## The model and its conventions

**Student:** I have two electrons in two silicon dots, and a micromagnet that vibrates. Its noise pushes the two Zeeman energies in opposite directions. Shouldn't opposite pushes cancel in a two-electron qubit?

**Lecturer:** Let the Hamiltonian decide. Each dot holds one spin-1/2, and the exchange energy is $J=0$. I take fields along one fixed axis $z$, so

$$H=\tfrac12\left(E_1\sigma_{z1}+E_2\sigma_{z2}\right),\qquad E_i=\bar E_i+\varepsilon_i .$$

Here $E_i$ is the full Zeeman splitting of dot $i$, that is, the energy of spin up minus the energy of spin down. The noise $\varepsilon_i$ has zero mean and

$$\langle\varepsilon_1^2\rangle=\langle\varepsilon_2^2\rangle=s^2,\qquad \langle\varepsilon_1\varepsilon_2\rangle=c\,s^2,\qquad -1\le c\le 1 .$$

The pair $(\varepsilon_1,\varepsilon_2)$ is jointly Gaussian. It is quasi-static: constant during one run, and drawn from the same distribution for each run.

**Student:** And the qubit states?

**Lecturer:** They are

$$|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad |T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

Acting with $H$ gives $H|{\uparrow\downarrow}\rangle=\tfrac12(E_1-E_2)|{\uparrow\downarrow}\rangle$ and $H|{\downarrow\uparrow}\rangle=-\tfrac12(E_1-E_2)|{\downarrow\uparrow}\rangle$. The sum $E_1+E_2$ has dropped out, and the splitting inside the subspace is $E_1-E_2$.

**Student:** So opposite pushes add up in the splitting, and equal pushes cancel.

**Lecturer:** Yes. What remains is to turn that into a time. I define $T_2^*$ as the time at which the envelope of the averaged coherence between $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ has fallen to $1/e$ of its initial value. The claim is

$$\boxed{T_2^*=\frac{\hbar}{s\sqrt{1-c}}}\qquad(c<1).$$

**Student:** Why the coherence between those two states, when the qubit is named after $S$ and $T_0$?

**Lecturer:** At $J=0$ the states $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ are energy eigenstates. Their populations are constant, so the noise acts on their relative phase. The state $|S\rangle$ is an equal superposition of them, and a singlet measurement reads that phase.

## First derivation: averaging the singlet return

**Student:** Then start from something I could measure.

**Lecturer:** Prepare $|S\rangle$, wait a time $t$, and ask for the probability of finding $|S\rangle$ again. For one run, with fixed $E_1$ and $E_2$, the two components acquire opposite phases:

$$\langle S|e^{-iHt/\hbar}|S\rangle=\tfrac12\left[e^{-i(E_1-E_2)t/2\hbar}+e^{+i(E_1-E_2)t/2\hbar}\right]=\cos\frac{(E_1-E_2)t}{2\hbar}.$$

Squaring gives

$$P_S(t)=\tfrac12\left[1+\cos\frac{(E_1-E_2)t}{\hbar}\right].$$

**Student:** No decay so far.

**Lecturer:** One run is coherent. The decay comes from the average over runs. Write $\Delta=\bar E_1-\bar E_2$ and $\delta=\varepsilon_1-\varepsilon_2$. A linear combination of jointly Gaussian variables is Gaussian, so $\delta$ is Gaussian with zero mean and variance

$$\sigma_\delta^2=\langle\varepsilon_1^2\rangle+\langle\varepsilon_2^2\rangle-2\langle\varepsilon_1\varepsilon_2\rangle=2s^2(1-c).$$

**Student:** The variance has a factor 2, but your formula for $T_2^*$ has none. Where does it go?

**Lecturer:** It meets a factor $1/2$ from the Gaussian average. Split the cosine:

$$\left\langle\cos\frac{(\Delta+\delta)t}{\hbar}\right\rangle=\cos\frac{\Delta t}{\hbar}\left\langle\cos\frac{\delta t}{\hbar}\right\rangle-\sin\frac{\Delta t}{\hbar}\left\langle\sin\frac{\delta t}{\hbar}\right\rangle .$$

The last average vanishes, because the distribution of $\delta$ is even and the sine is odd. For the other one, set $\tau=t/\hbar$ and take $\sigma_\delta>0$. Then $\langle\cos\delta\tau\rangle=\langle e^{i\delta\tau}\rangle$, and completing the square in the exponent gives

$$-\frac{\delta^2}{2\sigma_\delta^2}+i\delta\tau=-\frac{(\delta-i\sigma_\delta^2\tau)^2}{2\sigma_\delta^2}-\frac{\sigma_\delta^2\tau^2}{2}.$$

The integrand is analytic everywhere and vanishes at both ends of the strip between the real line and the shifted line. The shifted Gaussian therefore has the same integral as the unshifted one, $\sqrt{2\pi}\,\sigma_\delta$, which the normalisation cancels. Hence

$$\left\langle\cos\frac{\delta t}{\hbar}\right\rangle=\exp\left(-\frac{\sigma_\delta^2t^2}{2\hbar^2}\right)=\exp\left(-\frac{s^2(1-c)t^2}{\hbar^2}\right).$$

The averaged return probability is

$$\langle P_S(t)\rangle=\tfrac12\left[1+\cos\frac{\Delta t}{\hbar}\,e^{-(t/T_2^*)^2}\right],\qquad \frac1{T_2^{*2}}=\frac{s^2(1-c)}{\hbar^2}.$$

The envelope equals $1/e$ at $t=T_2^*$, which is the boxed result.

## Second derivation: an equation of motion for the averaged state

**Student:** You reduced everything to one random number $\delta$ at the start. If that reduction hid a sign error, the rest would inherit it. Can you do it without forming the difference?

**Lecturer:** Yes. Keep the full two-spin density matrix $\rho$ and both noise variables, and derive the equation that the averaged matrix $\bar\rho=\langle\rho\rangle$ obeys. Let $Z_i=\sigma_{zi}/2$ and $\bar H=\bar E_1Z_1+\bar E_2Z_2$. In each run

$$\frac{d\rho}{dt}=-\frac{i}{\hbar}[\bar H,\rho]-\frac{i}{\hbar}\sum_i\varepsilon_i[Z_i,\rho].$$

Averaging gives

$$\frac{d\bar\rho}{dt}=-\frac{i}{\hbar}[\bar H,\bar\rho]-\frac{i}{\hbar}\sum_i\left[Z_i,\langle\varepsilon_i\rho\rangle\right].$$

**Student:** But $\rho$ depends on the noise, so I can't replace $\langle\varepsilon_i\rho\rangle$ by $\langle\varepsilon_i\rangle\bar\rho$. Haven't you traded one unknown for another?

**Lecturer:** The Gaussian distribution closes the equation. Take $|c|<1$ and $s>0$ first, so that the covariance matrix

$$C=s^2\begin{pmatrix}1&c\\c&1\end{pmatrix}$$

has an inverse. The probability density is $p\propto\exp(-\tfrac12\varepsilon^{\mathsf T}C^{-1}\varepsilon)$. Its gradient satisfies $\nabla p=-C^{-1}\varepsilon\,p$, and multiplication by $-C$ gives

$$\varepsilon_i\,p=-\sum_jC_{ij}\frac{\partial p}{\partial\varepsilon_j}.$$

Insert this into the average and integrate by parts. The elements of $\rho$ are bounded and $p$ vanishes at infinity, so no boundary term survives:

$$\langle\varepsilon_i\rho\rangle=\sum_jC_{ij}\left\langle\frac{\partial\rho}{\partial\varepsilon_j}\right\rangle .$$

**Student:** And the derivative of $\rho$ with respect to the noise?

**Lecturer:** The noise is constant in a run, so $\rho(t)=e^{-iHt/\hbar}\rho(0)e^{iHt/\hbar}$, with $\rho(0)$ independent of the noise. Both $Z_j$ commute with $H$. Differentiation therefore brings down a commutator and a factor $t$:

$$\frac{\partial\rho}{\partial\varepsilon_j}=-\frac{it}{\hbar}[Z_j,\rho].$$

Put the pieces together, using $(-i)(-i)=-1$:

$$\frac{d\bar\rho}{dt}=-\frac{i}{\hbar}[\bar H,\bar\rho]-\frac{t}{\hbar^2}\sum_{i,j}C_{ij}\left[Z_i,[Z_j,\bar\rho]\right].$$

**Student:** That's a matrix equation with sixteen elements. Do they mix?

**Lecturer:** No, because $\bar H$, $Z_1$ and $Z_2$ are all diagonal in the basis of up and down spins. The element we need multiplies the operator $X=|{\uparrow\downarrow}\rangle\langle{\downarrow\uparrow}|$. Evaluate the commutators:

$$[Z_1,X]=\left(\tfrac12+\tfrac12\right)X=X,\qquad [Z_2,X]=\left(-\tfrac12-\tfrac12\right)X=-X,\qquad[\bar H,X]=\Delta X .$$

The double sum becomes

$$\sum_{i,j}C_{ij}[Z_i,[Z_j,X]]=\left(C_{11}+C_{22}-2C_{12}\right)X=2s^2(1-c)X .$$

The minus sign in front of $C_{12}$ comes from the opposite spin flips that connect the two states. If $r(t)$ is the coefficient of $X$ in $\bar\rho$, then

$$\frac{dr}{dt}=\left[-\frac{i\Delta}{\hbar}-\frac{2s^2(1-c)t}{\hbar^2}\right]r .$$

Integrating from 0 to $t$ turns $2t$ into $t^2$:

$$r(t)=r(0)\,e^{-i\Delta t/\hbar}\exp\left(-\frac{s^2(1-c)t^2}{\hbar^2}\right).$$

The magnitude reaches $|r(0)|/e$ at $t=\hbar/(s\sqrt{1-c})$, again the boxed result.

**Student:** You excluded $c=\pm1$.

**Lecturer:** Those cases follow by a limit. Write $\varepsilon_1=s\,x$ and $\varepsilon_2=s\,(cx+\sqrt{1-c^2}\,y)$ with independent standard Gaussians $x$ and $y$. The elements of $\rho$ are bounded and continuous in $c$, so their averages are continuous up to both endpoints. At $c=-1$ the time is $\hbar/(\sqrt2\,s)$. As $c\to1$ it diverges, and at $c=1$ the envelope stays at 1.

**Student:** Do the two routes also agree on the measured signal?

**Lecturer:** For an initial singlet, $r(0)=-\tfrac12$ and the two populations are $\tfrac12$ each. The singlet probability is half the sum of the populations minus the real part of $r$, so it is $\tfrac12-\operatorname{Re}r(t)$. Inserting $r(t)$ reproduces $\langle P_S(t)\rangle$ from the first derivation.

## What the vibrating micromagnet does to $c$

**Student:** So far $c$ is just a letter. How does a moving magnet make it negative?

**Lecturer:** Let the magnet move rigidly by $u$ along the line through the dots. Dot $i$ then sees the field $B(x_i-u)$, which to first order is $B(x_i)-B'(x_i)u$. Place the dots on opposite sides of a field maximum, with slopes $B'(x_1)=G$ and $B'(x_2)=-G$. With the same $g$ factor in both dots and added local noise $\eta_i$,

$$\varepsilon_1=-g\mu_BGu+\eta_1,\qquad \varepsilon_2=+g\mu_BGu+\eta_2 .$$

Take $u$, $\eta_1$ and $\eta_2$ as independent Gaussians of zero mean. Let $u$ have standard deviation $u_0$ and each $\eta_i$ standard deviation $w$. With $v=g\mu_BGu_0$,

$$s^2=v^2+w^2,\qquad c=-\frac{v^2}{v^2+w^2}.$$

So $c$ lies between $-1$ and 0 when both noise sources are present. Substitution gives

$$T_2^*=\frac{\hbar}{\sqrt{2v^2+w^2}} .$$

**Student:** Why does the vibration count twice and the local noise once?

**Lecturer:** The vibration enters the difference as $-2g\mu_BGu$, with variance $4v^2$. The local terms enter as $\eta_1-\eta_2$, with variance $2w^2$. Half the total variance is $2v^2+w^2$.

**Student:** Give me numbers.

**Lecturer:** These are for a model double dot. I assume a $g$ factor of 2, a slope $G$ of 10⁵ T/m, a displacement $u_0$ of 0.02 nm and local noise $w$ of 0.30 neV. The formulas give:

| Quantity | Value |
|---|---|
| vibration part $v$ | 0.232 neV |
| total noise per dot $s$ | 0.379 neV |
| correlation $c$ | −0.373 |
| $T_2^*$ of the $S$-$T_0$ qubit | 1.48 µs |
| same $s$, but $c=0$ | 1.74 µs |

**Student:** The anticorrelation makes it worse, then. Would one spin alone do better?

**Lecturer:** In this model, yes. A single spin has the splitting $E_1$, with variance $s^2$. The same Gaussian average gives the envelope $\exp(-s^2t^2/2\hbar^2)$ and the time $\sqrt2\,\hbar/s$, here 2.46 µs. The ratio of the two times is

$$\frac{T_2^*(S\text{-}T_0)}{T_2^*(\text{one spin})}=\frac1{\sqrt{2(1-c)}} .$$

It exceeds 1 when $\tfrac12<c<1$. For any negative $c$ it is below $1/\sqrt2$.

How strongly must the noise in the two dots be correlated before the $S$-$T_0$ qubit outlasts a single spin? The plot shows both coherence times against $c$ at fixed $s$, in units of $\hbar/s$. The $S$-$T_0$ curve crosses the one-spin line at $c=\tfrac12$ and climbs steeply towards $c=1$, while at the model's $c=-0.373$ it lies well below that line.

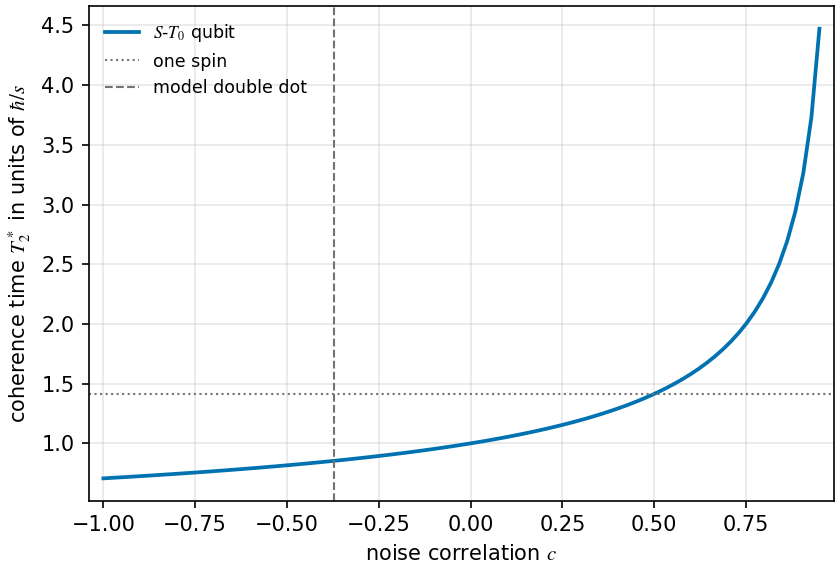

**Student:** Is there any pair of states for which the opposite pushes do cancel?

**Lecturer:** Take $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$. Their splitting is $E_1+E_2$, whose variance is $2s^2(1+c)=2w^2$. The vibration has cancelled, and the coherence time is $\hbar/w$, or 2.19 µs in the model.

## Two more objections

**Student:** A vibration oscillates. How can you call it static?

**Lecturer:** Test it against a moving magnet. Let $u(t)=a\cos\omega t+b\sin\omega t$, with independent Gaussian amplitudes $a$ and $b$ of zero mean and standard deviation $u_0$. Then $\langle u(t_1)u(t_2)\rangle=u_0^2\cos\omega(t_1-t_2)$. The phase is the time integral of the splitting divided by $\hbar$, so its variance contains

$$\int_0^t\!\!\int_0^t\cos\omega(t_1-t_2)\,dt_1\,dt_2=t^2\left[\frac{\sin(\omega t/2)}{\omega t/2}\right]^2 .$$

The static result has $t^2$ here, and the bracket tends to 1 as $\omega t\to0$. With the local noise still static, the exponent of the envelope at time $t$ is smaller in magnitude than the static one by the fraction

$$\frac{2v^2}{2v^2+w^2}\left\{1-\left[\frac{\sin(\omega t/2)}{\omega t/2}\right]^2\right\}.$$

For an assumed vibration frequency $\omega/2\pi$ of 1000 Hz, this fraction is 3.9 × 10⁻⁶ at $t=T_2^*$.

**Student:** Last one. Does perfect correlation remove the dephasing even if one dot is noisier?

**Lecturer:** No. With standard deviations $s_1$ and $s_2$, the variance of the difference is $s_1^2+s_2^2-2cs_1s_2$. At $c=1$ this is $(s_1-s_2)^2$, which vanishes for equal strengths. The divergence at $c=1$ therefore belongs to collective noise of equal strength on both dots.

## What each route assumes

**Student:** Which premises do the derivations share, and where do they differ?

**Lecturer:** Both assume:

- $J=0$ and fields along one fixed axis, so that $H$ is diagonal in the up-down basis;
- noise that is constant within a run, has zero mean, and has equal standard deviation $s$ on the two dots;
- an initial state that does not depend on the noise, and no other source of decoherence.

**The first route** assumes a singlet preparation and a singlet measurement. From the distribution it needs a Gaussian difference $\varepsilon_1-\varepsilon_2$ with variance $2s^2(1-c)$. Joint Gaussianity supplies this.

**The second route** assumes the joint Gaussian density of both variables, because the integration by parts acts on that density. It also uses $[Z_j,H]=0$ to differentiate the evolved state, and a limit to reach $c=\pm1$. It requires no particular initial state, as long as $r(0)\neq0$.

**Student:** And for the magnet?

**Lecturer:** The formula with $v$ and $w$ adds the premises of that model: a field linear over the displacement, opposite slopes of equal size, equal $g$ factors, and local noise independent of the motion and between the dots. Under those premises, $1/T_2^{*2}=(2v^2+w^2)/\hbar^2$, so reducing either $v$ or $w$ lengthens $T_2^*$.